# Interstitial excess behind a Zn front: limits and scaling

## Model and dimensionless groups

I take a box of substitutional Zn, concentration $C_0$, reaching depth $x_f=a\sqrt{D_0t}$ in a semi-infinite AlGaAs–GaAs stack. The Zn diffusivity $D_0$ and the number $a$ are prescribed. Each Zn atom kicks out one group-III self-interstitial, so the front is a plane source $J=C_0\dot x_f$. I assume neutral interstitials with uniform diffusivity $D_I$, uniform equilibrium concentration $C_I^*$ and no bulk sinks. Their excess $u=C_I-C_I^*$ vanishes initially, at the surface and at infinity.

Two diffusivities define no length or time, and the problem is linear. The relative front excess is therefore time-independent:

$$s=\frac{u_f}{C_I^*}=\rho\,g(\lambda),\qquad \rho=\frac{C_0}{C_I^*},\qquad \lambda=\frac a2\sqrt{\frac{D_0}{D_I}}.$$

With $\eta=x/(2\sqrt{D_It})$, the diffusion equation gives $u=u_f\,\mathrm{erf}\,\eta/\mathrm{erf}\,\lambda$ behind the front and $u=u_f\,\mathrm{erfc}\,\eta/\mathrm{erfc}\,\lambda$ ahead. The balance $D_I[u'(x_f^-)-u'(x_f^+)]=J$ fixes $g$ and the returned fraction $f=D_Iu'(0)/J$:

$$g=\sqrt\pi\,\lambda\,e^{\lambda^2}\,\mathrm{erf}\,\lambda\;\mathrm{erfc}\,\lambda,\qquad f=e^{\lambda^2}\mathrm{erfc}\,\lambda.$$

## Slow and fast fronts

For $\lambda\ll1$, expansion gives $f\simeq1-2\lambda/\sqrt\pi$ and

$$s\simeq s_0\left(1-\frac{2\lambda}{\sqrt\pi}\right),\qquad s_0=2\rho\lambda^2=\frac{a^2C_0D_0}{2D_IC_I^*}.$$

Here $s_0$ is quasi-steady return of all interstitials down a linear profile, $u_f=Jx_f/D_I$: the source falls as $t^{-1/2}$ while the path grows as $t^{1/2}$. The correction is the loss into the bulk. The ratio $s/s_0$ has dropped to 9/10 at $\lambda$ = 0.0935.

For $\lambda\gg1$, the asymptotic series of erfc gives $s\simeq\rho[1-1/(2\lambda^2)]$ and $f\simeq1/(\sqrt\pi\lambda)$: the front outruns the interstitials. The asymptotes $2\rho\lambda^2$ and $\rho$ cross at $\lambda=1/\sqrt2$; half the interstitials return at $\lambda$ = 0.769.

Since $s$ is linear in $\rho$, weak and strong supersaturation divide at $\rho=1/g$, which for slow fronts means $D_IC_I^*=a^2C_0D_0/2$.

The plot below shows the front excess $s/\rho=g$ and the returned fraction $f$ against $\lambda$, their only parameter. The excess $s$ follows $2\rho\lambda^2$ while nearly all interstitials return to the surface, and levels off at $\rho$ as $f$ falls. It stays below both asymptotes: where they cross, $s/\rho$ is only 0.45.

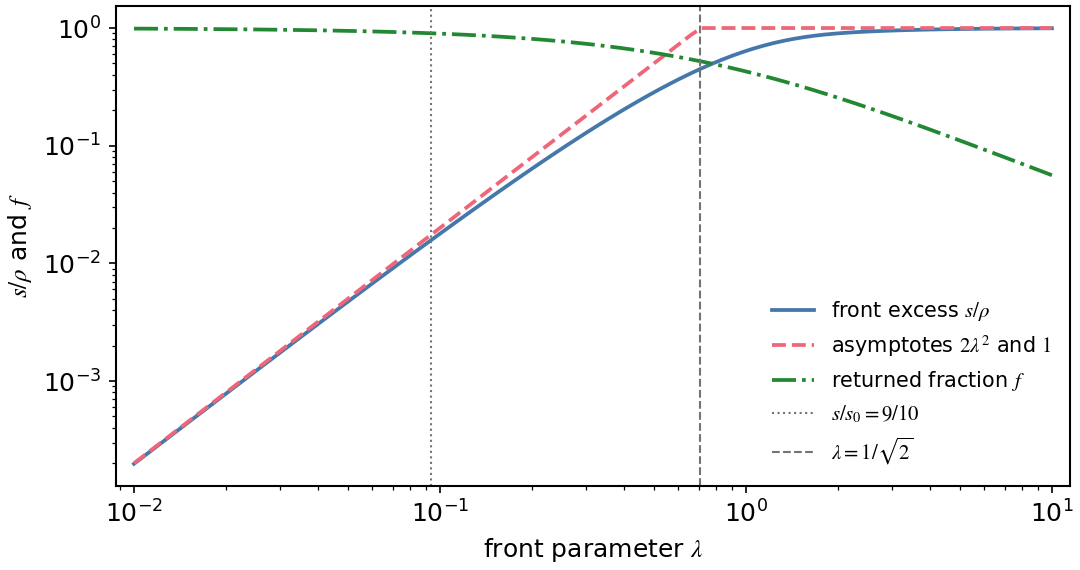

## Two lengths that break the constancy

I keep $\lambda\ll1$ and relax one premise at a time.

**Finite surface recombination velocity $k$.** With $D_Iu'(0)=ku(0)$ and $t\gg D_I/k^2$, quasi-steady return adds $J/k$ to the profile:

$$\frac{s}{s_0}=1+\frac{D_I}{kx_f}=1+\sqrt{\frac{t_k}{t}},\qquad t_k=\frac{D_I^2}{k^2a^2D_0}.$$

**Bulk lifetime $\tau$.** For $t\gg\tau$, I solve $u''=u/L^2$ with $L=\sqrt{D_I\tau}$ and $z=x_f/L$. Matching $\sinh(x/L)$ to $e^{-x/L}$ at the source gives

$$\frac{s}{s_0}=\frac{1-e^{-2z}}{2z}.$$

This tends to $1-z$ for small $z$ and $1/(2z)$ for large $z$. The leading asymptotes cross at $z=1/2$, or $t_\tau=\tau/(16\lambda^2)$.

The plateau thus requires $t_k\ll t\ll t_\tau$; for $D_I/k^2\ll t\ll t_k$ and for $t\gg t_\tau$, $s\propto t^{-1/2}$.

## Disordering

Returning to the original model, I assume an Al–Ga interdiffusivity $D_IC_I/N$, with $N$ the group-III site density. For $\lambda\ll1$, the plane now at the front has seen $u\simeq u_f$ for most of the anneal. Its excess mixing length $w$ obeys

$$w^2=\frac{2D_I}{N}\int_0^t u\,dt'\simeq\frac{C_0}{N}\,x_f^2,$$

independent of $D_I$ and $C_I^*$ at leading order.

## Numbers for a model stack

I assume $a$ = 1.1, $D_0$ = 10⁻¹² cm²/s, $D_I$ = 10⁻⁸ cm²/s, $C_0$ = 10²⁰ cm⁻³, $C_I^*$ = 10¹⁵ cm⁻³ and $N$ = 2 × 10²² cm⁻³. Then $\lambda$ = 0.00550 and $s_0$ = 6.05, against the full $s$ = 6.01. After 10000 s, $x_f$ = 1100 nm and $w\simeq$ 78 nm.

Assuming further $k$ = 0.01 cm/s and $\tau$ = 100 s, I find $t_k$ = 0.826 s and $t_\tau$ = 2.07 × 10⁵ s. The anneal lies between them: the surface multiplies $s_0$ by 1.01, the bulk sinks by 0.898.